## Transconductance of a ballistic nanowire in the quantum-capacitance limit

An n-channel nanowire transistor has a potential barrier between source and drain. The energy of the lowest subband at the highest point of this barrier is $E_{\rm top}$. The following premises and conventions hold throughout.

- The elementary charge is $q>0$, so an electron carries $-q$. Energies are electron energies. The voltages $V_G$ and $V_D$ are measured from the grounded source, and the current $I$ is positive when electrons flow from source to drain.
- One subband is occupied. It has spin degeneracy 2 and valley degeneracy $g_v$, and the valleys have identical dispersions.
- Transport is ballistic: an electron with energy above $E_{\rm top}$ is transmitted with probability 1, and one below it with probability 0. The contacts absorb every arriving electron.
- At the top of the barrier, states with positive velocity are therefore filled according to the source Fermi level $E_{FS}$, and states with negative velocity according to the drain Fermi level $E_{FD}=E_{FS}-qV_D$.

Two dimensionless variables carry the bias:

$$\eta=\frac{E_{FS}-E_{\rm top}}{k_BT},\qquad v=\frac{qV_D}{k_BT}.$$

### Problem 1: Current per unit energy

Let $k$ be the wave number along the wire, measured from the valley minimum. At the top of the barrier $E(k)$ is even in $k$ and rises monotonically from $E_{\rm top}$ at $k=0$ without an upper bound. Show that the current carried by the electrons from the source is an integral over energy in which the dispersion does not appear.

### Solution 1

Normalize the states on a length $L$. Each spin and valley then has $L\,dk/2\pi$ states in $dk$. An electron in one of them has the group velocity $\hbar^{-1}dE/dk$ and contributes $(q/L)\,\hbar^{-1}dE/dk$ to the current. The sum over spins, valleys and positive $k$ is

$$I_S=2g_v\,q\int_0^\infty\frac{dk}{2\pi}\,\frac{1}{\hbar}\frac{dE}{dk}\,f_S(E),\qquad f_S(E)=\frac{1}{1+e^{(E-E_{FS})/k_BT}} .$$

Since $E(k)$ is monotonic for $k>0$, the energy can replace $k$ as integration variable. With $2\pi\hbar=h$,

$$I_S=\frac{2g_vq}{h}\int_{E_{\rm top}}^\infty f_S(E)\,dE .$$

The velocity $\hbar^{-1}dE/dk$ has cancelled against the density of states, which contains $dk/dE$. A heavier mass lowers the velocity and raises the number of states per unit energy by the same factor. The cancellation used monotonicity and did not require a parabolic band.

### Problem 2: Current in saturation

Include the electrons injected by the drain, evaluate the integrals, and find the current for a saturated drain.

### Solution 2

The electrons from the drain give the same integral with $E_{FD}$ in place of $E_{FS}$ and with the opposite sign. Set $x=(E-E_{\rm top})/k_BT$. The source integral becomes

$$\int_0^\infty\frac{dx}{1+e^{x-\eta}}=\Big[-\ln\!\big(1+e^{\eta-x}\big)\Big]_0^\infty=\ln(1+e^\eta).$$

For the drain, $\eta$ is replaced by $\eta-v$. Hence

$$I=\frac{2g_vq\,k_BT}{h}\Big[\ln(1+e^{\eta})-\ln(1+e^{\eta-v})\Big].$$

Saturation means $v\to\infty$ at fixed $\eta$. The second logarithm then vanishes, and

$$I=\frac{2g_vq\,k_BT}{h}\,\ln(1+e^\eta).$$

At a given $\eta$ this current contains no mass. Whether the transconductance inherits this property depends on how the gate voltage sets $\eta$.

### Problem 3: How far the barrier follows the gate

Let $C_G$ be the capacitance per unit length between the gate and the wire at the top of the barrier, and neglect the capacitive coupling of this point to source and drain. Write $E_{\rm top}=E_0-q\psi$, where $\psi$ is the local electrostatic potential and $E_0$ is a constant that includes the confinement energy. For a saturated drain and a parabolic band of mass $m$, find $d\psi/dV_G$.

### Solution 3

Let $N$ be the number of electrons per unit length at the top of the barrier. The charge balance is

$$C_G\,(V_G-V_0-\psi)=qN,$$

where the constant $V_0$ fixes the zero of $\psi$. Define the quantum capacitance per unit length as $C_Q=q\,dN/d\psi$. Differentiation with respect to $V_G$ gives

$$C_G\left(1-\frac{d\psi}{dV_G}\right)=C_Q\frac{d\psi}{dV_G}
\quad\Longrightarrow\quad
\frac{d\psi}{dV_G}=\frac{C_G}{C_G+C_Q}.$$

To obtain $C_Q$, count the states with $k>0$, since a saturated drain injects no electrons at this point. With the thermal wave number $\kappa=\sqrt{2mk_BT}/\hbar$ and $u=k/\kappa$,

$$N=2g_v\int_0^\infty\frac{dk}{2\pi}\,f_S=\frac{g_v\kappa}{\pi}\int_0^\infty\frac{du}{1+e^{u^2-\eta}} .$$

At fixed $E_{FS}$ the definition of $\eta$ gives $d\eta/d\psi=q/k_BT$. Therefore

$$C_Q=\frac{q^2}{k_BT}\,\frac{g_v\kappa}{\pi}\,J(\eta),\qquad
J(\eta)=\int_0^\infty\frac{du}{4\cosh^2\!\big[(u^2-\eta)/2\big]} .$$

At fixed $\eta$ and $T$, $C_Q$ is proportional to $\sqrt m$. The quantum-capacitance limit is $C_Q/C_G\to0$, reached here by $C_G\to\infty$ at fixed $\eta$. In this limit $d\psi/dV_G\to1$, and the charge balance reduces to $\psi=V_G-V_0$: the barrier follows the gate one to one.

### Problem 4: The transconductance

Find $g_m=\partial I/\partial V_G$ in saturation, first for finite $C_G$ and then in the quantum-capacitance limit. Identify its upper limit, and express $g_m$ through the current.

### Solution 4

The chain rule separates transport from electrostatics:

$$g_m=\frac{dI}{d\eta}\,\frac{d\eta}{dV_G}.$$

From Problem 2,

$$\frac{dI}{d\eta}=\frac{2g_vq\,k_BT}{h}\,\frac{e^\eta}{1+e^\eta}=\frac{2g_vq\,k_BT}{h}\,\frac{1}{1+e^{-\eta}} .$$

From Problem 3,

$$\frac{d\eta}{dV_G}=\frac{q}{k_BT}\,\frac{d\psi}{dV_G}=\frac{q}{k_BT}\,\frac{1}{1+C_Q/C_G}.$$

The thermal energy cancels in the prefactor, and

$$g_m=\frac{2g_vq^2}{h}\,\frac{1}{1+e^{-\eta}}\,\frac{1}{1+C_Q/C_G}.$$

In the quantum-capacitance limit the last factor is 1:

$$\boxed{\,g_m=\frac{2g_vq^2}{h}\,\frac{1}{1+e^{-\eta}}\,}$$

**Upper limit.** For finite $\eta$ the factor $1/(1+e^{-\eta})$ lies between 0 and 1. It tends to 1 for $\eta\to\infty$, provided that the drain stays saturated and no second subband is filled. The upper limit is thus

$$G_0=\frac{2g_vq^2}{h},$$

which contains neither the mass nor the temperature.

**Role of the mass.** In the boxed result the mass is absent at every given $\eta$. It can still enter $E_0$ through the confinement energy. Since $\eta=[E_{FS}-E_0+q(V_G-V_0)]/k_BT$, a change of $E_0$ shifts the curve $g_m(V_G)$ along the voltage axis and leaves its shape and height unchanged. At finite $C_G$ the mass also enters through $C_Q\propto\sqrt m$.

**Relation to the current.** Define $I_T=G_0k_BT/q$. Problem 2 then reads $I=I_T\ln(1+e^\eta)$, so that $1+e^\eta=e^{I/I_T}$. Because $1/(1+e^{-\eta})=1-1/(1+e^\eta)$,

$$g_m=G_0\left(1-e^{-I/I_T}\right).$$

For $I/I_T\to0$ an expansion gives $g_m/I\to q/k_BT$. For $I/I_T\to\infty$ the transconductance tends to $G_0$.

### Problem 5: The ceiling at finite drain voltage

In the quantum-capacitance limit, keep the drain term of Problem 2. Find the largest transconductance that can be reached at a fixed $V_D>0$ by varying the gate voltage.

### Solution 5

With $\psi=V_G-V_0$ the barrier does not depend on $V_D$. Differentiating the full current gives

$$\frac{g_m}{G_0}=\frac{1}{1+e^{-\eta}}-\frac{1}{1+e^{v-\eta}} .$$

Use $1/(1+e^{-a})=\tfrac12[1+\tanh(a/2)]$ for both terms, together with

$$\tanh\alpha-\tanh\beta=\frac{\sinh(\alpha-\beta)}{\cosh\alpha\cosh\beta},\qquad
2\cosh\alpha\cosh\beta=\cosh(\alpha+\beta)+\cosh(\alpha-\beta).$$

With $\alpha=\eta/2$ and $\beta=(\eta-v)/2$ the result is

$$\frac{g_m}{G_0}=\frac{\sinh(v/2)}{\cosh(v/2)+\cosh(\eta-v/2)} .$$

The numerator does not depend on $\eta$. The denominator is smallest at $\eta=v/2$, where the source Fermi level lies $qV_D/2$ above the barrier top and the drain Fermi level lies $qV_D/2$ below it. Therefore

$$g_m^{\max}(V_D)=G_0\,\frac{\sinh(v/2)}{1+\cosh(v/2)}=G_0\tanh\!\left(\frac{qV_D}{4k_BT}\right).$$

If $\eta$ is raised further at fixed $V_D$, $g_m$ falls, because the drain then fills the states with negative velocity as well. The limit $G_0$ requires $v\to\infty$ together with $\eta\to\infty$ and $v-\eta\to\infty$.

### Problem 6: A thin silicon nanowire with one occupied valley pair

A model of a thin silicon nanowire has a single occupied valley pair, so $g_v=2$. It operates at 300 K with $V_D=$ 0.5 V.

(a) Find $G_0$ and $I_T$.

(b) Tabulate $I$ and $g_m$ for $E_{FS}-E_{\rm top}=$ −50, 0, 50 and 100 meV in the quantum-capacitance limit, and check that the drain is saturated.

(c) Repeat the calculation of $g_m$ at the same barrier positions for a finite gate capacitance. Assume a transport mass of 0.2 $m_e$, a wire radius $r=$ 2 nm, and a surrounding insulator of thickness $t=$ 1 nm and relative permittivity $\epsilon_i=$ 20. Take the wire charge to lie at the wire surface, and let the subband edge follow the surface potential. Then quadruple the mass.

(d) In the quantum-capacitance limit, a saturated current of 5 µA is given. Find $g_m$ and the position of the barrier.

(e) Find the drain voltage at which the ceiling of Problem 5 equals 0.95 $G_0$.

### Solution 6

**(a)** With $g_v=2$ the upper limit is

$$G_0=\frac{4q^2}{h}=155\ \mu{\rm A/V},$$

and the current scale is $I_T=G_0k_BT/q=$ 4.01 µA. No mass was needed.

**(b)** The current follows from $I=I_T\ln(1+e^\eta)$, and the transconductance from the boxed result. They fill the second and third columns of the table. The last two columns belong to part (c).

| $E_{FS}-E_{\rm top}$ (meV) | $I$ (µA) | $g_m$, $C_Q/C_G\to0$ (µA/V) | $C_Q/C_G$, finite $C_G$ | $g_m$, finite $C_G$ (µA/V) |
|---|---|---|---|---|
| −50 | 0.541 | 19.6 | 0.0561 | 18.5 |
| 0 | 2.78 | 77.5 | 0.178 | 65.7 |
| 50 | 8.29 | 135 | 0.198 | 113 |
| 100 | 15.6 | 152 | 0.147 | 132 |

The ratio of the drain term to the source term in Problem 5 is $(1+e^{\eta})/(e^{v}+e^{\eta})$. It grows with $\eta$ for $v>0$, so the last row is the most demanding one. There the ratio is 1.95 × 10⁻⁷, which confirms saturation for all four rows.

**(c)** Gauss's law for coaxial cylinders gives a field proportional to the inverse radius in the insulator. Integration from $r$ to $r+t$ leads to

$$C_G=\frac{2\pi\epsilon_i\epsilon_0}{\ln(1+t/r)} .$$

The values of $C_Q$ follow from the integral $J(\eta)$ of Problem 3. Each transconductance in the third column is then divided by $1+C_Q/C_G$, which gives the last column.

Quadrupling the mass doubles $C_Q$ at fixed $\eta$. At $E_{FS}-E_{\rm top}=$ 50 meV this lowers $g_m$ from 113 to 97.0 µA/V, whereas the value in the quantum-capacitance limit stays at 135 µA/V. These finite-capacitance values are results of the assumed model.

How far does a finite gate capacitance pull the transconductance below its quantum-capacitance limit, and how much does the mass then matter? The figure shows $g_m$ against the barrier position for a saturated drain at 300 K, in the limit and for the assumed wire with $r=$ 2 nm, $t=$ 1 nm and $\epsilon_i=$ 20, with masses of 0.2 $m_e$ and 0.8 $m_e$. A single curve serves both masses in the limit and levels off at $G_0$, whereas at finite $C_G$ the two masses give separate curves below it, the heavier mass the lower one.

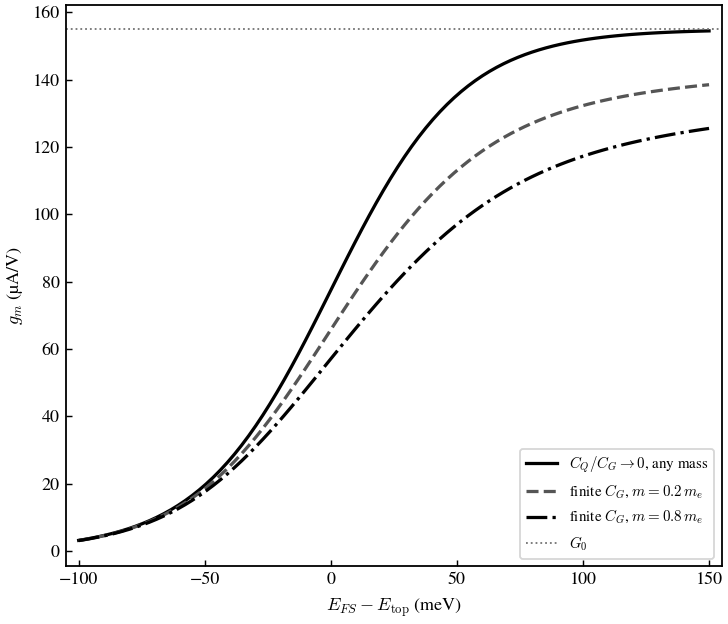

**(d)** The relation between transconductance and current gives

$$g_m=G_0\left(1-e^{-I/I_T}\right)=110\ \mu{\rm A/V}.$$

Solving $1+e^\eta=e^{I/I_T}$ for the barrier position yields

$$E_{FS}-E_{\rm top}=k_BT\ln\!\left(e^{I/I_T}-1\right)=23.5\ {\rm meV}.$$

**(e)** Setting $\tanh(qV_D/4k_BT)$ equal to 0.95 gives

$$V_D=\frac{4k_BT}{q}\,{\rm artanh}(0.95)=0.189\ {\rm V}.$$

At this drain voltage the ceiling is reached when the source Fermi level lies $qV_D/2=$ 94.7 meV above the top of the barrier.